\section*{Fourier-mode gains of a ring of coupled heater zones}

\subsection*{Statement}

Let $N\ge 3$ identical zones form a closed ring, numbered $j=0,\dots,N-1$ with indices taken modulo $N$. At steady state, $P_j$ is the change in heater power absorbed by zone $j$ and $T_j$ is the resulting temperature change, both counted from a uniform operating point. Each zone loses heat to surroundings of fixed temperature through a conductance $h>0$ and exchanges heat with each of its two neighbours through a conductance $g>0$. Both conductances are constants in W/K, and heater $j$ heats zone $j$ alone.

A power pattern $P_j=\hat P\,e^{2\pi \mathrm{i} mj/N}$ then produces the temperature pattern $T_j=G_mP_j$ with
\begin{equation}
G_m=\frac{1}{h+4g\sin^2(\pi m/N)},\qquad m=0,\dots,N-1 .
\label{eq:gain}
\end{equation}
The gain matrix $K$ is defined by $T=KP$. Its condition number $\kappa$, the ratio of largest to smallest singular value, is
\begin{equation}
\kappa=1+\frac{4g}{h}\,s_N,\qquad
s_N=\begin{cases}1, & N\ \text{even},\\ \cos^2\!\big(\pi/(2N)\big), & N\ \text{odd}.\end{cases}
\label{eq:kappa}
\end{equation}

\subsection*{Proof}

The heat balance of zone $j$ is
\begin{equation}
P_j=hT_j+g(T_j-T_{j-1})+g(T_j-T_{j+1}).
\label{eq:balance}
\end{equation}
Insert $T_j=\hat T e^{\mathrm{i}j\theta}$ with $\theta=2\pi m/N$, which respects the closure of the ring. Then
\begin{equation}
\frac{P_j}{T_j}=h+g\left(2-e^{-\mathrm{i}\theta}-e^{\mathrm{i}\theta}\right)
=h+2g(1-\cos\theta)=h+4g\sin^2(\theta/2).
\end{equation}
The inverse of this ratio is Eq.~(\ref{eq:gain}).

Write Eq.~(\ref{eq:balance}) as $P=AT$. The matrix $A$ is real and symmetric, and the $N$ exponential patterns are mutually orthogonal eigenvectors of it. Its eigenvalues $1/G_m$ are at least $h>0$, so $A$ is invertible and $K=A^{-1}$ is symmetric with positive eigenvalues $G_m$. These eigenvalues are therefore also the singular values of $K$.

The largest gain is $G_0=1/h$, that of the uniform pattern. The smallest, $G_{\min}$, belongs to the integer $m$ nearest to $N/2$. For even $N$ this is $m=N/2$, where neighbouring zones alternate in sign and $\sin^2(\pi m/N)=1$. For odd $N$ it is $m=(N\pm1)/2$, where $\sin^2(\pi m/N)=\cos^2(\pi/(2N))$. The ratio $G_0/G_{\min}$ gives Eq.~(\ref{eq:kappa}). $\square$

\subsection*{Model: lamp sectors at a silicon wafer edge}

An edge ring of mean radius $r$, radial width $w$ and thickness $t$ is divided into $N$ equal lamp sectors of mean arc length $L=2\pi r/N$. Heat leaves the ring through its two faces alone, with a combined coefficient $H$ per unit area of one face; none crosses the inner or outer rim. Each sector is represented by one temperature, and conduction between neighbouring sector centres is that of a straight strip of length $L$. With thermal conductivity $k$,
\begin{equation}
h=HwL,\qquad g=\frac{ktw}{L},\qquad \frac{g}{h}=\frac{kt}{HL^2}=\frac{ktN^2}{4\pi^2r^2H}.
\label{eq:model}
\end{equation}

\subsection*{Question of response}

The base case has six sectors, $r=$ 145 mm, $w=$ 10 mm, $t=$ 0.775 mm and an operating temperature of 300 K. The conductivity of silicon is $k=$ 130 W\,m$^{-1}$\,K$^{-1}$ (compiled value, Ioffe Institute, temperature not stated); it is assumed to hold at the operating temperature. The coefficient $H=$ 20 W\,m$^{-2}$\,K$^{-1}$ is assumed, so the results are those of the model.

One change at a time is made to the base case:
\begin{itemize}
\item[(a)] the wafer thickness is halved;
\item[(b)] the coefficient $H$ is doubled;
\item[(c)] the same ring is divided into twelve sectors;
\item[(d)] the same ring is divided into five sectors.
\end{itemize}
The mean lamp power is reset each time to keep the operating temperature. In which direction, and by how much, do $G_0$, $G_{\min}$ and $\kappa$ change?

\subsection*{Prediction by reasoning}

Below, $h$ and $g$ denote the base values.

\textbf{(a) Thinner wafer.} The coupling $g$ halves and the loss $h$ stays. The uniform pattern drives no heat between sectors, so $G_0$ is unchanged. The alternating pattern loses less heat to its neighbours, so $G_{\min}$ rises, by the factor $(h+4g)/(h+2g)$. The excess $\kappa-1$ halves.

\textbf{(b) Stronger face loss.} Now $h$ doubles and $g$ stays. $G_0$ halves. $G_{\min}$ falls by the factor $(h+4g)/(2h+4g)$, which lies between $1/2$ and 1 because the coupling part of the denominator is unaffected. The excess $\kappa-1$ halves again. Changes (a) and (b) thus give the same $\kappa$, the first by raising the smallest gain and the second by lowering the largest gain more than the smallest.

\textbf{(c) Twelve sectors.} The arc length halves, so $h$ becomes $h/2$ and $g$ becomes $2g$. $G_0$, counted per watt in each sector, doubles, and $\kappa-1$ grows fourfold. For $G_{\min}$ the two effects oppose each other: its denominator goes from $h+4g$ to $h/2+8g$. Hence $G_{\min}$ falls if $8g>h$ and rises if $8g<h$.

\textbf{(d) Five sectors.} The loss becomes $6h/5$ and the coupling $5g/6$. An odd ring also has no strictly alternating pattern. $G_0$ falls to $5/6$ of its value, and $\kappa-1$ is multiplied by $(25/36)\cos^2(\pi/10)<1$. $G_{\min}$ rises if the saving in coupling exceeds the added loss:
\begin{equation}
4g\left[1-\tfrac56\cos^2(\pi/10)\right]>\frac{h}{5}.
\label{eq:five}
\end{equation}

\subsection*{Calculation}

For the base case, Eq.~(\ref{eq:model}) gives $L=$ 152 mm, $h=$ 30.4 mW/K and $g=$ 6.64 mW/K, hence $g/h=$ 0.218. Equations (\ref{eq:gain}) and (\ref{eq:kappa}) then give:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $G_0$ (K/W) & $G_{\min}$ (K/W) & $\kappa$ & $\kappa/\kappa_{\mathrm{base}}$ \\
\hline
Base, six sectors & 32.9 & 17.6 & 1.87 & 1 \\
(a) Half thickness & 32.9 & 22.9 & 1.44 & 0.767 \\
(b) Double $H$ & 16.5 & 11.5 & 1.44 & 0.767 \\
(c) Twelve sectors & 65.9 & 14.6 & 4.50 & 2.40 \\
(d) Five sectors & 27.4 & 17.7 & 1.55 & 0.827 \\
\hline
\end{tabular}
\end{center}

The two undecided signs follow from the base conductances. In (c), $8g=$ 53.1 mW/K exceeds $h$, so $G_{\min}$ falls although each sector has half the loss area. In (d), the left side of Eq.~(\ref{eq:five}) is 6.54 mW/K and the right side is 6.07 mW/K, so $G_{\min}$ rises.

Halving the thickness leaves the gain of the uniform pattern unchanged and raises all the others, whereas doubling $H$ lowers every gain, that of the uniform pattern most; the curve for twelve sectors starts highest but ends below the base curve. Plotted is $G_m$ from Eq.~(\ref{eq:gain}) against $m/N$ for the base case and changes (a) to (c), with $r=$ 145 mm, $w=$ 10 mm and $k=$ 130 W\,m$^{-1}$\,K$^{-1}$ held fixed. The lines are guides between the patterns that exist, which lie at multiples of 1/6 for six sectors and of 1/12 for twelve.

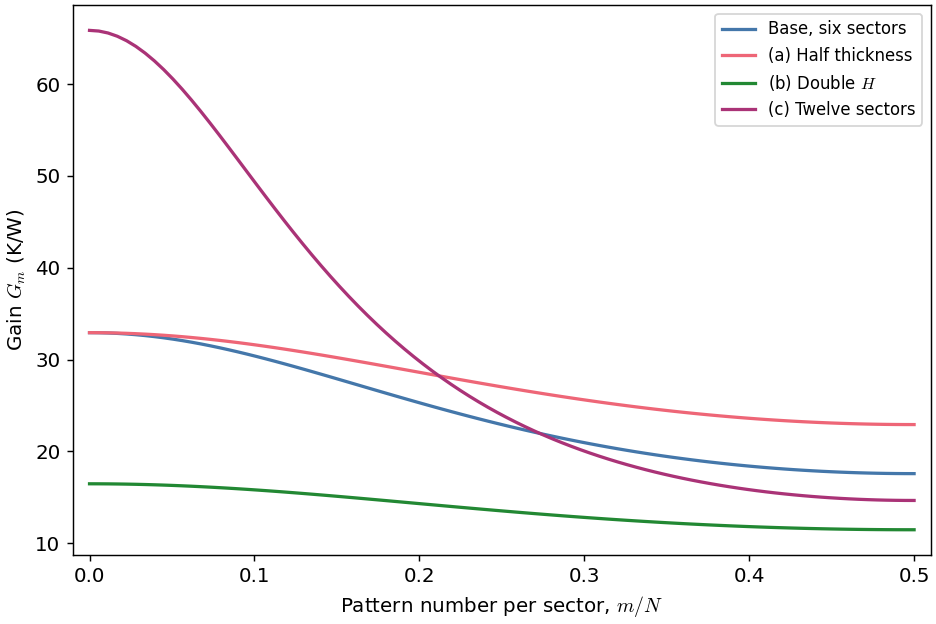

For a required temperature amplitude $\hat T$, the power amplitude per sector is $\hat T/G_m$. With six sectors, the alternating pattern therefore needs 1.87 times the power amplitude of a uniform change of the same size; with twelve sectors, the factor is 4.50.